# How do I get the surface stress from the stress tensor of a slab, and why is it not just the surface energy?

I relax a slab in a periodic cell with vacuum, and the stress tensor I get changes when I add more vacuum. I have seen three formulas: $f_{ab}=\gamma\delta_{ab}+\partial\gamma/\partial\varepsilon_{ab}$ for the surface stress, $f_{ab}=L_z\sigma_{ab}/2$ for extracting it from a slab, and $\varepsilon=-2f/(Mt)$ for the relaxation of a free film. Where do they come from, and what are their conditions? My surface is Si(001) with 2×1 dimers, so the two in-plane directions are inequivalent. Which $f$ and which modulus go into the last formula then?

## Answer

The eight problems below derive the three formulas and extend the last to an anisotropic surface, under these conventions and premises.

- Energies are those of static atoms at zero temperature, without external fields. The slab normal is $z$, and the indices $a,b$ run over $x,y$. The upper face is labelled $+$ and the lower face $-$.
- A symmetric strain $\varepsilon$ maps an in-plane vector $\mathbf r$ to $(\mathbb 1+\varepsilon)\mathbf r$ at a fixed number of atoms. Zero strain is the equilibrium lattice of the bulk crystal, computed with the same energy function as the slab.
- Strain derivatives are defined by $\delta E=\sum_{ab}(\partial E/\partial\varepsilon_{ab})\,\delta\varepsilon_{ab}$ and are taken at $\varepsilon=0$ unless stated otherwise.
- Tension is positive: a positive stress means that the energy rises on stretching. A pressure tensor has the opposite sign.
- The two faces do not interact with each other, and the slab does not interact with its periodic images, electrostatically or otherwise.
- The atoms are relaxed at each strain and follow one smooth branch of minima, so the reconstruction keeps its type.

### Problem 1. The Shuttleworth relation

A slab of $n$ atoms has in-plane area $A(\varepsilon)$, with $A(0)=A_0$. Let $\mu(\varepsilon)$ be the bulk energy per atom at the same in-plane strain, with all other degrees of freedom relaxed. The surface energies $\gamma^\pm$, per unit *strained* area, are defined by

$$E(\varepsilon)=n\mu(\varepsilon)+A(\varepsilon)\left[\gamma^+(\varepsilon)+\gamma^-(\varepsilon)\right].\tag{1}$$

The surface stress of a face is the work needed to stretch it, per unit area and unit strain:

$$f_{ab}=\frac1{A_0}\frac{\partial(A\gamma)}{\partial\varepsilon_{ab}}.\tag{2}$$

Express $f_{ab}$ through $\gamma$.

**Solution.** The area transforms with the determinant of the deformation,

$$A=A_0\det(\mathbb 1+\varepsilon)=A_0\left(1+\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{xx}\varepsilon_{yy}-\varepsilon_{xy}^2\right),$$

so $\partial A/\partial\varepsilon_{ab}=A_0\delta_{ab}$. The product rule in (2) gives the Shuttleworth relation,

$$\boxed{f_{ab}=\gamma\,\delta_{ab}+\frac{\partial\gamma}{\partial\varepsilon_{ab}}}\tag{3}$$

The first term is the cost of more area at unchanged $\gamma$. The second is the change of $\gamma$ when the same surface atoms are pulled apart. Since the first term is isotropic, any difference $f_{xx}-f_{yy}$ comes from the second.

If the surface energy is instead counted per *unstrained* area, $\gamma_0=A\gamma/A_0$, then (2) reads $f_{ab}=\partial\gamma_0/\partial\varepsilon_{ab}$. Adding $\gamma\delta_{ab}$ to this derivative would count the area term twice.

### Problem 2. From the cell stress to the surface stress

The slab sits in a cell of height $L_z$, vacuum included. The cell stress is

$$\sigma_{ab}=\frac1{A_0L_z}\left(\frac{\partial E}{\partial\varepsilon_{ab}}\right)_{\mathbf s},$$

taken at fixed fractional coordinates $\mathbf s_i$ and including any strain dependence of the basis set. Relate it to $f_{ab}$, and find $\sigma_{zz}$.

**Solution.** Equation (1) refers to relaxed atoms, whose fractional coordinates move with the strain. By the chain rule,

$$\frac{dE}{d\varepsilon_{ab}}=\left(\frac{\partial E}{\partial\varepsilon_{ab}}\right)_{\mathbf s}+\sum_i\frac{\partial E}{\partial\mathbf s_i}\cdot\frac{d\mathbf s_i}{d\varepsilon_{ab}}.$$

The sum vanishes because the forces vanish. The derivative of the relaxed energy is therefore $A_0L_z\sigma_{ab}$, and one relaxed slab supplies it without any strained calculation.

Now differentiate (1). The bulk term drops out, because $\mu$ is stationary at the bulk lattice constant. With (2),

$$L_z\sigma_{ab}=f^+_{ab}+f^-_{ab}.\tag{4}$$

Suppose the faces are related by inversion or by the mirror $z\to-z$. Both operations leave an in-plane tensor of second rank unchanged, so $f^+=f^-=f$ and

$$\boxed{f_{ab}=\tfrac12L_z\,\sigma_{ab}}\tag{5}$$

The right side of (4) does not depend on the vacuum. Hence $\sigma_{ab}$ falls as $1/L_z$ when vacuum is added, and the length in (5) is the height of the cell rather than the thickness of the slab.

A stretch along $z$ at fixed fractional coordinates consists of widening the cell and displacing the atoms. Widening costs nothing because the images do not interact, and the displacements cost nothing to first order because the forces vanish. Thus $\sigma_{zz}=0$, which is a necessary condition for these two premises to hold in a calculation.

### Problem 3. A model in which both routes can be followed by hand

Take a stable simple cubic model crystal of lattice constant $\ell$, with pair energy $\phi_1(r)$ between nearest neighbours and $\phi_2(r)$ between second neighbours. Write $p=\phi_1'(\ell)$ and $q=\phi_2'(\sqrt2\,\ell)$. For a (001) slab of $N$ layers, with $x,y$ along the cube edges, find $f_{xx}$ from (3) and from (5).

**Solution.** The bulk energy per atom is $3\phi_1(\ell)+6\phi_2(\sqrt2\,\ell)$. It is stationary in $\ell$ when

$$p+2\sqrt2\,q=0.$$

Let $\ell_x=\ell(1+\varepsilon_{xx})$ and $\ell_y=\ell(1+\varepsilon_{yy})$, and let $h$ be the layer spacing. Per column of atoms, the bonds within one layer and the bonds across one gap have the energies

$$E_{\rm lay}=\phi_1(\ell_x)+\phi_1(\ell_y)+2\phi_2\Big(\sqrt{\ell_x^2+\ell_y^2}\Big),$$

$$E_{\rm gap}=\phi_1(h)+2\phi_2\Big(\sqrt{\ell_x^2+h^2}\Big)+2\phi_2\Big(\sqrt{\ell_y^2+h^2}\Big).$$

The slab has $E=NE_{\rm lay}+(N-1)E_{\rm gap}$, and the bulk has $\mu=E_{\rm lay}+E_{\rm gap}$. At zero strain and $h=\ell$ we have $\partial E_{\rm gap}/\partial h=p+2\sqrt2\,q=0$, so the slab is free of forces at the bulk spacing.

*First route.* Equation (1) gives $\gamma=-E_{\rm gap}/(2\ell_x\ell_y)$. At zero strain,

$$\gamma=-\frac{\phi_1(\ell)+4\phi_2(\sqrt2\,\ell)}{2\ell^2},\qquad\frac{\partial\gamma}{\partial\varepsilon_{xx}}=-\gamma-\frac{q}{\sqrt2\,\ell}=-\gamma+\frac p{4\ell}.$$

Then (3) gives $f_{xx}=p/(4\ell)$.

*Second route.* Differentiating the whole slab energy gives

$$\frac{\partial E}{\partial\varepsilon_{xx}}=N\ell\,(p+2\sqrt2\,q)-\sqrt2\,q\ell=\frac{p\ell}2.$$

The term proportional to $N$ cancels through the bulk equilibrium condition. With $A_0=\ell^2$, equation (5) again gives $f_{xx}=p/(4\ell)$.

In this model $\gamma$ depends on the values of the pair energies and $f$ on their slopes. Adding a constant to $\phi_1$ changes $\gamma$ and leaves $f$ unchanged, so $\gamma$ fixes neither the size nor the sign of $f$.

### Problem 4. The elastic energy of a (001) film

Take a stable cubic crystal with elastic constants $C_{11},C_{12},C_{44}$. From here on, $x$ lies along $[110]$ and $y$ along $[\bar110]$. Write the in-plane strain as

$$\varepsilon_{xx}=m+d,\qquad\varepsilon_{yy}=m-d,\qquad\varepsilon_{xy}=s.$$

Find the energy density when the film is free to relax along $z$.

**Solution.** In the cubic axes $1,2,3$, linear elasticity gives

$$u=\tfrac12C_{11}(e_{11}^2+e_{22}^2+e_{33}^2)+C_{12}(e_{11}e_{22}+e_{11}e_{33}+e_{22}e_{33})+2C_{44}(e_{12}^2+e_{13}^2+e_{23}^2).$$

Rotating the strain into these axes gives $e_{11}=m-s$, $e_{22}=m+s$ and $e_{12}=d$. Minimising over the remaining components gives $e_{13}=e_{23}=0$ and

$$\varepsilon_{zz}=e_{33}=-\frac{2C_{12}}{C_{11}}\,m.\tag{6}$$

Substituting back,

$$u=Mm^2+2C_{44}d^2+(C_{11}-C_{12})s^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.\tag{7}$$

Here $M$ is the biaxial modulus. The strain $d$, which stretches along $[110]$ and compresses along $[\bar110]$, is a shear in the cubic axes and is therefore resisted by $C_{44}$.

### Problem 5. Relaxation of a free film

Define the thickness as $t=n\Omega/A_0$, with $\Omega$ the bulk volume per atom, and place the faces at $z=\pm t/2$. Let $f_{xy}=0$ on both faces, and for each face write

$$\bar f=\tfrac12(f_{xx}+f_{yy}),\qquad\Delta=\tfrac12(f_{xx}-f_{yy}).$$

Keep the bulk energy to second order in strain and the surface energy to first order. Treat the film as a linear plate, much wider than $t$, with a deflection $w$ much smaller than $t$ and with edge effects omitted. Find its equilibrium strain and shape.

**Solution.** In a linear plate the strain at height $z$ is the midplane strain minus $z\,\partial_a\partial_bw$. For uniform curvature we can thus write $m=m_0+m_1z$ and $d=d_0+d_1z$. The shear $s$ has a positive quadratic energy and no linear term, so $s=0$.

By (2), a face adds $f_{xx}\varepsilon_{xx}+f_{yy}\varepsilon_{yy}=2\bar fm+2\Delta d$ to the energy per unstrained area, with $m$ and $d$ taken at that face. Integrating (7) through the thickness and adding both faces gives

$$\begin{aligned}W={}&M\Big(tm_0^2+\frac{t^3}{12}m_1^2\Big)+2C_{44}\Big(td_0^2+\frac{t^3}{12}d_1^2\Big)\\&+2(\bar f^++\bar f^-)m_0+(\bar f^+-\bar f^-)\,t\,m_1\\&+2(\Delta^++\Delta^-)d_0+(\Delta^+-\Delta^-)\,t\,d_1.\end{aligned}\tag{8}$$

The four variables are uncoupled, and the minimum lies at

$$m_0=-\frac{\bar f^++\bar f^-}{Mt},\qquad d_0=-\frac{\Delta^++\Delta^-}{2C_{44}t},\tag{9}$$

$$m_1=-\frac{6(\bar f^+-\bar f^-)}{Mt^2},\qquad d_1=-\frac{3(\Delta^+-\Delta^-)}{C_{44}t^2}.\tag{10}$$

Up to a rigid motion, the shape is $w=-\tfrac12\left[(m_1+d_1)x^2+(m_1-d_1)y^2\right]$. The sum of the two surface stresses stretches the film, and their difference bends it.

For $f^+=f^-$ the film stays flat, with

$$\boxed{\varepsilon_{xx}=-\frac{2\bar f}{Mt}-\frac{\Delta}{C_{44}t},\qquad\varepsilon_{yy}=-\frac{2\bar f}{Mt}+\frac{\Delta}{C_{44}t}}\tag{11}$$

For an isotropic surface stress, $\Delta=0$, this reduces to

$$\varepsilon=-\frac{2f}{Mt}.$$

This is a force balance: the interior carries a force $Mt\varepsilon$ per unit length, which cancels the $2f$ of the faces. A tensile surface stress makes the film contract.

### Problem 6. A slab at the wrong lattice constant

A slab with $f^+=f^-$ is held flat in a cell whose in-plane lattice constant is $1+e$ times the bulk value. Using the energy (8), find what the cell stress measures.

**Solution.** With $m_1=d_1=0$,

$$\frac{\partial W}{\partial\varepsilon_{xx}}=t\,(Mm_0+2C_{44}d_0)+2f_{xx},$$

to be evaluated at $m_0=e$ and $d_0=0$. The stress of the strained cell refers to its own area $A_0(1+e)^2$ and its own strain increment $\delta\varepsilon_{xx}/(1+e)$. Hence $L_z\sigma_{xx}=(\partial W/\partial\varepsilon_{xx})/(1+e)$, or

$$g_{xx}\equiv\tfrac12(1+e)L_z\sigma_{xx}=f_{xx}+\tfrac12Mte,\tag{12}$$

and likewise for $yy$. Three consequences follow.

- The error $Mte/2$ grows with thickness, so a thicker slab makes it worse.
- The error is the same in both directions and cancels in $g_{xx}-g_{yy}$.
- Two slabs with the same faces and the same $e$, of thicknesses $t_1$ and $t_2$, eliminate it: $f=(t_2g_1-t_1g_2)/(t_2-t_1)$ for each diagonal component.

If the in-plane cell vectors are relaxed, the slab reaches the strain (11) and the cell stress vanishes. Equation (5) then no longer applies, and $f$ follows from inverting (11).

### Problem 7. Which Si(001) slab is symmetric?

Model the 2×1 surface of the diamond lattice as follows. The atoms of the outermost layer pair into dimers along the in-plane direction of their cut bonds, and the vertical plane containing a dimer bond remains a mirror plane. Let $f_\parallel$ be the stress along the dimer bond and $f_\perp$ the stress across it. What does the cell stress of a slab of $N$ atomic layers give, and how does the free film deform?

**Solution.** Choose the axes so that the upper dimers lie along $x$. The mirror $y\to-y$ forces $f_{xy}=0$, so $f^+=\mathrm{diag}(f_\parallel,f_\perp)$. From here on, $\bar f=(f_\parallel+f_\perp)/2$ and $\Delta=(f_\parallel-f_\perp)/2$.

With lattice constant $a_0$, the layers are $a_0/4$ apart and $t=Na_0/4$. The bond vectors of one sublattice are $a_0/4$ times

$$(1,1,1),\quad(-1,-1,1),\quad(1,-1,-1),\quad(-1,1,-1),$$

and those of the other sublattice are their negatives. Each atom thus has its upward bonds along one of the directions $x,y$ and its downward bonds along the other, so the bond direction alternates from gap to gap. A slab made of layers $1$ to $N$ is cut at gaps $0$ and $N$. The cut bonds of its two faces are parallel for even $N$ and perpendicular for odd $N$.

*Even $N$.* The midpoint of a bond in the central gap is an inversion centre of the unreconstructed slab. Build the lower dimers as the inverted image of the upper ones. Then $f^-=f^+$, and (5) gives

$$f_\parallel=\tfrac12L_z\sigma_{xx},\qquad f_\perp=\tfrac12L_z\sigma_{yy}.\tag{13}$$

The free film stays flat and strains according to (11).

*Odd $N$.* The faces are exchanged by the fourfold rotoinversion $(x,y,z)\to(y,-x,-z)$ about an atom of the middle layer. Build the lower dimers as that image, which requires a 2×2 cell. Now $f^-=\mathrm{diag}(f_\perp,f_\parallel)$, and (4) gives

$$\tfrac12L_z\sigma_{xx}=\tfrac12L_z\sigma_{yy}=\bar f.\tag{14}$$

The two faces have the same surface energy, yet the anisotropy has dropped out of the cell stress. For the free film, $\Delta^\pm=\pm\Delta$ in (9) and (10) gives $m_0=-2\bar f/(Mt)$, $d_0=m_1=0$ and $d_1=-6\Delta/(C_{44}t^2)$. The film becomes a saddle with two radii of curvature of equal magnitude $R$:

$$w=\frac{3\Delta}{C_{44}t^2}\,(x^2-y^2),\qquad R=\frac{C_{44}t^2}{6|\Delta|}.\tag{15}$$

### Problem 8. Numbers for a model of Si(001) 2×1

Use the compiled values for silicon (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Assume a lattice constant of 0.54 nm and a surface energy of 1.4 J/m². For a relaxed slab of 16 layers at the bulk lattice constant, in a cell of height 4 nm, assume the cell stresses $\sigma_{xx}$ = 0.6 GPa and $\sigma_{yy}$ = −0.4 GPa. Results that rest on these assumed parameters belong to the model rather than to real silicon.

(a) Find the surface stress and the strain derivatives of $\gamma$.

(b) Find the cell stress with one more layer in a cell of the same height.

(c) Find the error caused by a lattice constant that is 0.1 % too large.

(d) Find the deformation of free films of 80 and 81 layers.

**Solution.**

(a) The number of layers is even, so (13) gives $f$, and (3) gives $\partial\gamma/\partial\varepsilon=f-\gamma$ for each diagonal component.

| Direction | $f$ (N/m) | $\partial\gamma/\partial\varepsilon$ (J/m²) |
|---|---|---|
| Along the dimer bond | 1.20 | −0.200 |
| Across the dimer bond | −0.800 | −2.20 |

The model surface is under tension along the dimer bond and under compression across it, although $\gamma$ is positive. The mean is $\bar f$ = 0.200 N/m, and the anisotropic part is $\Delta$ = 1 N/m.

(b) The number of layers is now odd. By (14), $\sigma_{xx}=\sigma_{yy}=2\bar f/L_z$ = 0.100 GPa, which contains no information on $\Delta$.

(c) Equation (7) gives $M$ = 180.2 GPa, and the slab of 16 layers has $t$ = 2.16 nm. By (12), both $g_{xx}$ and $g_{yy}$ are shifted by 0.195 N/m. This is 97 % of the mean surface stress, while the extracted $\Delta$ is unchanged. Keeping the shift below 0.01 N/m requires $|e|$ below 0.0051 %.

(d) The film of 80 layers has $t$ = 10.8 nm and stays flat. Equations (11) and (6) give the following strains.

| Direction | Strain (%) |
|---|---|
| Along the dimer bonds, $\varepsilon_{xx}$ | −0.137 |
| Across the dimer bonds, $\varepsilon_{yy}$ | 0.0959 |
| Normal to the film, $\varepsilon_{zz}$ | 0.0159 |

The film contracts along the dimer bonds and expands across them. The isotropic formula with $f=\bar f$ gives the mean in-plane strain, −0.0206 %. Applying that formula to each direction separately would give −0.123 % and 0.0822 %. Both are too small in magnitude, because this procedure resists the anisotropic part with $M$ in place of the smaller modulus $2C_{44}$ = 159.0 GPa.

The in-plane strain from (11) is plotted against the even number of layers $N$ for the model values $f_\parallel$ = 1.20 N/m and $f_\perp$ = −0.800 N/m, together with the isotropic formula applied to $f_\parallel$, $f_\perp$ and $\bar f$. All the curves fall in magnitude as $1/t$, so at every thickness the isotropic formula underestimates the contraction along the dimer bonds by 10 % and the expansion across them by 14 %. The mean strain is much smaller than either component, because the two have opposite signs.

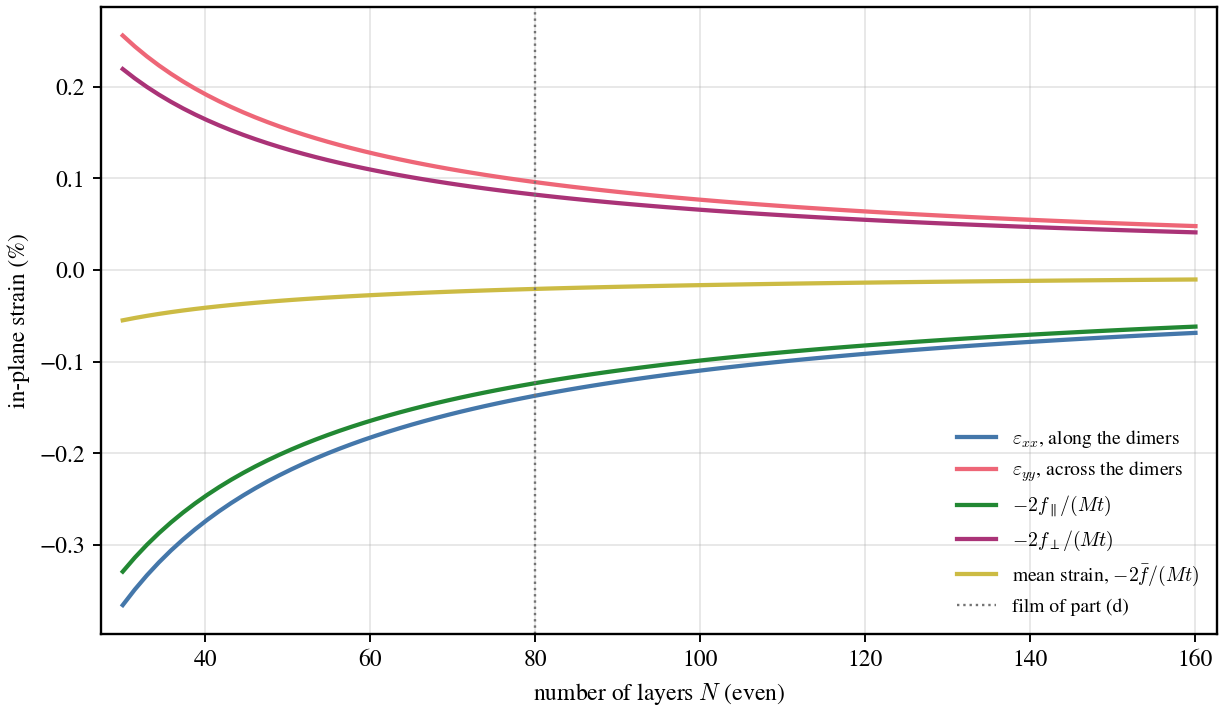

The film of 81 layers has $t$ = 10.9 nm and an isotropic midplane strain of −0.0203 %. By (15) it forms a saddle with $R$ = 1580 nm, curving upward along the dimer bonds of the upper face and downward across them. The deflection along either axis reaches $t$ at a distance $\sqrt{2Rt}$ = 186 nm from the centre, so the premises of the saddle solution require a piece much wider than $t$ whose half-width is well below that distance.